Programming transient of a charge-trap cell under Fowler–Nordheim injection

A charge-trap cell is programmed by electrons that tunnel from the channel into a nitride layer. The stored charge lowers the field that drives the injection, and this feedback fixes the time dependence of the threshold voltage. For the premises below the transient has a closed form.

1. Premises and conventions

The stack is one-dimensional and uniform over the cell area. From the channel to the gate it consists of a tunnel oxide of thickness t_tun, a nitride of thickness t_n and a blocking oxide of thickness t_b. Both oxides have the permittivity ε_ox, and the nitride has the permittivity ε_n.

(P1) The stored electrons lie in one plane inside the nitride, at a fixed distance s from the blocking oxide. Their charge per area is −Q, with Q ≥ 0. The stack holds no other charge.

(P2) Every injected electron is captured in this plane without delay, and no electron leaves it. Empty traps remain available throughout the pulse.

(P3) The voltage V across the stack is positive and constant during the pulse. It equals the gate voltage minus the flat-band voltage of the empty cell and minus the surface potential of the silicon, both of which are held constant. V is called the gate drive.

(P4) The injected current density follows the Fowler–Nordheim law

J = A E² exp(−B/E),   (1)

where E > 0 is the magnitude of the field in the tunnel oxide, and A and B are positive constants. The law is applied while the tunnel barrier is triangular, a condition that section 2 puts into a formula.

The electric field points from the gate to the channel. J is the magnitude of the electron current density, and q > 0 is the elementary charge. Time t starts with the pulse, and E_0 denotes the field at t = 0.

Layer thicknesses are converted to equivalent oxide thicknesses. A length x of nitride counts as x ε_ox/ε_n. The whole stack and the part between the charge plane and the gate then have the equivalent thicknesses

T = t_tun + t_n ε_ox/ε_n + t_b,   (2)
d_g = t_b + s ε_ox/ε_n.   (3)

2. The barrier and the constant B

Let the top of the barrier at the channel interface lie an energy qφ above the energy of the tunnelling electrons. At a distance x into the tunnel oxide the barrier height has dropped to q(φ − E x). It vanishes at x_t = φ/E. The barrier is triangular if this point lies inside the tunnel oxide, which requires

E t_tun > φ.   (4)

In the Wentzel–Kramers–Brillouin approximation, with an electron mass m_ox in the oxide and without image-force lowering, the exponent of the transmission is minus

(2/ħ) ∫ from 0 to x_t of √[2 m_ox q(φ − E x)] dx.

The substitution x = x_t y turns this into

(2 x_t/ħ) √(2 m_ox q φ) ∫ from 0 to 1 of √(1 − y) dy.

The last integral equals 2/3. Inserting x_t = φ/E gives an exponent of the form −B/E with

B = 4 √(2 m_ox q) φ^(3/2)/(3ħ).   (5)

B does not depend on E, as premise (P4) demands. The transient below uses B as a constant, and equation (5) supplies its value in the illustration.

3. Field and threshold shift for a given charge

Let D be the magnitude of the electric displacement, which points from the gate to the channel. Between the channel and the charge plane, Gauss's law gives D = ε_ox E, also within the nitride, because the interface between tunnel oxide and nitride carries no charge. On crossing the plane in the direction of the field, D falls by Q, since the plane holds the negative charge −Q. Between the plane and the gate, therefore,

D = ε_ox E + Q.   (6)

The stack voltage is the integral of D divided by the local permittivity. A section of equivalent thickness d contributes D d/ε_ox. The two sections have the equivalent thicknesses T − d_g and d_g, so that

V = E (T − d_g) + (E + Q/ε_ox) d_g = T E + Q d_g/ε_ox.   (7)

The threshold voltage is the gate voltage at which the silicon reaches a fixed surface potential and a fixed charge per area. By Gauss's law the fixed silicon charge also fixes the tunnel-oxide field at threshold, whatever the value of Q. Equation (7), applied at threshold, then shows that the stored charge raises the required stack voltage by Q d_g/ε_ox. The flat-band voltage of the empty cell and the surface potential at threshold are the same with and without Q. The threshold shift relative to the empty cell is therefore

ΔV_T = Q d_g/ε_ox.   (8)

Comparison of (7) and (8) yields

ΔV_T = V − T E.   (9)

In this relation V and E are the drive and the field during programming. For a cell that starts empty, Q = 0 at t = 0, hence E_0 = V/T. For a cell that starts with a charge Q_0, equation (7) gives E_0 = (V − Q_0 d_g/ε_ox)/T, which must be positive. Equation (9) still gives the shift relative to the empty cell, while the shift gained during the pulse is T(E_0 − E).

4. Equation of motion and its solution

By premise (P2) the stored charge grows at the rate dQ/dt = J. Differentiating (7) at constant V gives

0 = T dE/dt + (d_g/ε_ox) dQ/dt.

With the injection law (1) this becomes

dE/dt = −[A d_g/(ε_ox T)] E² exp(−B/E).   (10)

Define the dimensionless variable u = B/E. Its derivative is du/dt = −(B/E²) dE/dt. Inserting (10) cancels the factor E²:

du/dt = K exp(−u), with K = A B d_g/(ε_ox T).   (11)

K has the dimension of an inverse time. Multiplication by exp(u) gives

d[exp(u)]/dt = exp(u) du/dt = K.   (12)

The right side is constant. Integration from 0 to t, with u_0 = B/E_0, gives

exp(u) = exp(u_0) + K t.   (13)

Taking the logarithm and returning to the field yields

E(t) = B/ln[exp(B/E_0) + A B d_g t/(ε_ox T)].   (14)

The argument of the logarithm exceeds 1 for t ≥ 0, so E(t) is positive and finite. Every positive solution of (10) obeys (12) and therefore (13). Hence (14) is the unique positive solution with the initial field E_0. The threshold shift follows from (9):

ΔV_T(t) = V − T B/ln[exp(B/E_0) + A B d_g t/(ε_ox T)].   (15)

5. Characteristic time and early growth

Define

τ = exp(u_0)/K = ε_ox T exp(B/E_0)/(A B d_g),   (16)
L(t) = ln(1 + t/τ).   (17)

Factoring exp(u_0) out of (13) gives u = u_0 + L. The shift gained since the start of the pulse is then

T(E_0 − E) = T E_0 [1 − u_0/(u_0 + L)] = T E_0 L/(u_0 + L).   (18)

Since L ≤ t/τ and u_0 + L ≥ u_0, the gain obeys

T(E_0 − E) ≤ T E_0 t/(u_0 τ).   (19)

The right side is the gain that a current frozen at its initial value J_0 = A E_0² exp(−u_0) would produce. Indeed, (16) gives T E_0/(u_0 τ) = A E_0² exp(−u_0) d_g/ε_ox = J_0 d_g/ε_ox. As t/τ tends to zero, L/(t/τ) tends to 1 and L tends to 0, so the gain approaches this linear law.

6. Nearly logarithmic growth

Equation (18) shows in what sense the shift grows with the logarithm of time. The straight line T E_0 L/u_0 is the tangent to the gain at L = 0 when the gain is plotted against L. The ratio of this line to the true gain is

(T E_0 L/u_0)/[T E_0 L/(u_0 + L)] = 1 + L/u_0.   (20)

The relative excess of the line is thus L/u_0. It is small while L is small compared with u_0. Moreover,

L = ln(t/τ) + ln(1 + τ/t),   (21)

where the second term lies between 0 and τ/t. For t ≫ τ, L therefore differs from ln(t/τ) by less than the small quantity τ/t. The two conditions t ≫ τ and L ≪ u_0 together give a shift that is nearly linear in ln t.

The local slope makes the remaining curvature explicit. From (9), dΔV_T/dt = −T dE/dt. Since E = B/u, this equals (T B/u²) du/dt, and (11) and (13) give du/dt = K exp(−u) = 1/(t + τ). Hence

dΔV_T/d(ln t) = (T E²/B) t/(t + τ).   (22)

The factor t/(t + τ) rises with time, while E² falls. To find where their product is largest, set z = t/τ and differentiate the logarithm of the slope:

d ln[z/((1 + z)u²)]/d(ln z) = 1/(1 + z) − 2z/[(1 + z)u] = (u − 2z)/[(1 + z)u].   (23)

The slope is stationary where

2z = u_0 + ln(1 + z).   (24)

The function 2z − u_0 − ln(1 + z) is negative at z = 0. Its derivative 2 − 1/(1 + z) is at least 1 for z ≥ 0. Equation (24) therefore has a single positive root z*. By (23) the slope rises before t* = z*τ and falls afterwards. On a logarithmic time axis the curve is convex up to t* and concave beyond it.

A finite interval can be treated without a local approximation. Let E_1 and E_2 be the fields at the times t_1 < t_2, and let u_1 and u_2 be the corresponding values of u. Then

ΔV_T(t_2) − ΔV_T(t_1) = T B (1/u_1 − 1/u_2) = T B (u_2 − u_1)/(u_1 u_2)
= (T E_1 E_2/B) ln[(t_2 + τ)/(t_1 + τ)].   (25)

The last step uses u_2 − u_1 = L(t_2) − L(t_1) and B/u = E.

7. Dependence on the drive and range of use

For a cell that starts empty, u_0 = B T/V, and (13) reads exp(u) = exp(B T/V) + K t. Differentiation with respect to V at fixed t gives

exp(u) ∂u/∂V = −(B T/V²) exp(u_0).

Since ∂E/∂V = −(B/u²) ∂u/∂V = −(E²/B) ∂u/∂V, it follows that

∂E/∂V = (T E²/V²) exp(u_0 − u).

From (13) and (16), exp(u_0 − u) = 1/(1 + t/τ). Equation (9) and V = T E_0 then yield

∂ΔV_T/∂V = 1 − (E/E_0)²/(1 + t/τ).   (26)

At t = 0 this derivative vanishes, because no charge has yet been stored. For t ≫ τ it approaches 1: two pulses of equal length and slightly different drive then produce shifts that differ by nearly the difference in drive.

The pulse length needed for a chosen field E, and hence for a chosen shift V − T E, follows from (13):

t = [ε_ox T/(A B d_g)] [exp(B/E) − exp(B/E_0)].   (27)

By (10) the field decreases throughout the pulse. If condition (4) holds at the end of the pulse, it holds during the whole pulse. The field at which the barrier ceases to be triangular is φ/t_tun. The result therefore applies to shifts below

ΔV_lim = V − T φ/t_tun,   (28)

and the corresponding time t_lim follows from (27) with E = φ/t_tun. The formal limit ΔV_T → V of (15) for infinite time lies outside this range, because it requires E → 0.

8. Numerical illustration: an embedded SONOS cell

Consider a model of an embedded SONOS cell (silicon, oxide, nitride, oxide, silicon gate) that starts empty and is programmed with a gate drive of 10 V. The pulse lasts 1 ms, and a second pulse of 10 ms, applied to an identical empty cell, serves for comparison.

The following parameters are assumed. The tunnel oxide, nitride and blocking oxide are 4 nm, 4 nm and 3 nm thick. The relative permittivities are 3.9 for the oxides and 7.8 for the nitride. The charge plane lies in the middle of the nitride. The barrier is φ = 3 V, the tunnelling mass is 0.5 free-electron masses, and the prefactor is A = 10⁻⁶ A/V². All results below belong to this model.

Equations (2) and (3) give T = 9 nm and d_g = 4 nm. The initial field is E_0 = V/T = 1.11 V/nm. Equation (5) gives B = 25.1 V/nm, so that u_0 = 22.6. The characteristic time (16) is τ = 0.0200 ms.

For the pulse of 1 ms, L = 3.93. Equation (14) gives a final field of

E = B/(u_0 + L) = 0.946 V/nm,

and equation (15) gives the threshold shift

ΔV_T = V − T E = 1.48 V.

By (8), this shift corresponds to 7.99 × 10¹² stored electrons per cm². A current frozen at its initial value would have produced 22.1 V, more than the whole drive. The feedback of the stored charge therefore controls the result. The tangent line of section 6 exceeds the true shift by 17.4 percent.

Numerical integration of (10), written as an integral over E from the final field to E_0, returns a pulse length of 1 ms and so confirms the closed form.

For the pulse of 10 ms the field falls to 0.871 V/nm, and the shift reaches 2.16 V. The tenfold longer pulse adds 0.676 V, in agreement with (25). The slope (22), multiplied by ln 10, is 0.725 V per decade at the end of the shorter pulse and 0.626 V per decade at the end of the longer one. Both times lie beyond the steepest point, t* = 0.252 ms, so the slope decreases between them.

The threshold shift ΔV_T is plotted against the pulse length on a logarithmic axis, for the initially empty cell at a gate drive of 10 V and with the stack parameters given above, together with the tangent line T E_0 L/u_0 of section 6. The closed form is steepest at t* and bends over beyond it, while the tangent line runs increasingly above it.

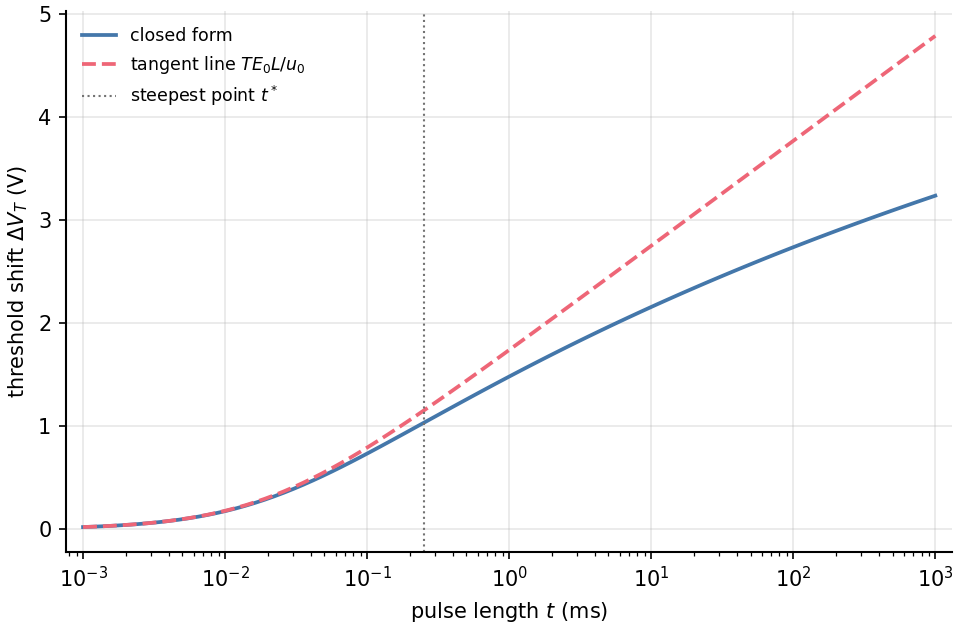

At the end of the longer pulse the voltage across the tunnel oxide is 3.49 V, which exceeds φ. Condition (4) thus holds during both pulses. In this model the barrier remains triangular up to a shift of 3.25 V, reached after 1.06 s. The millisecond pulse ends well before that time, with a threshold shift of 1.48 V.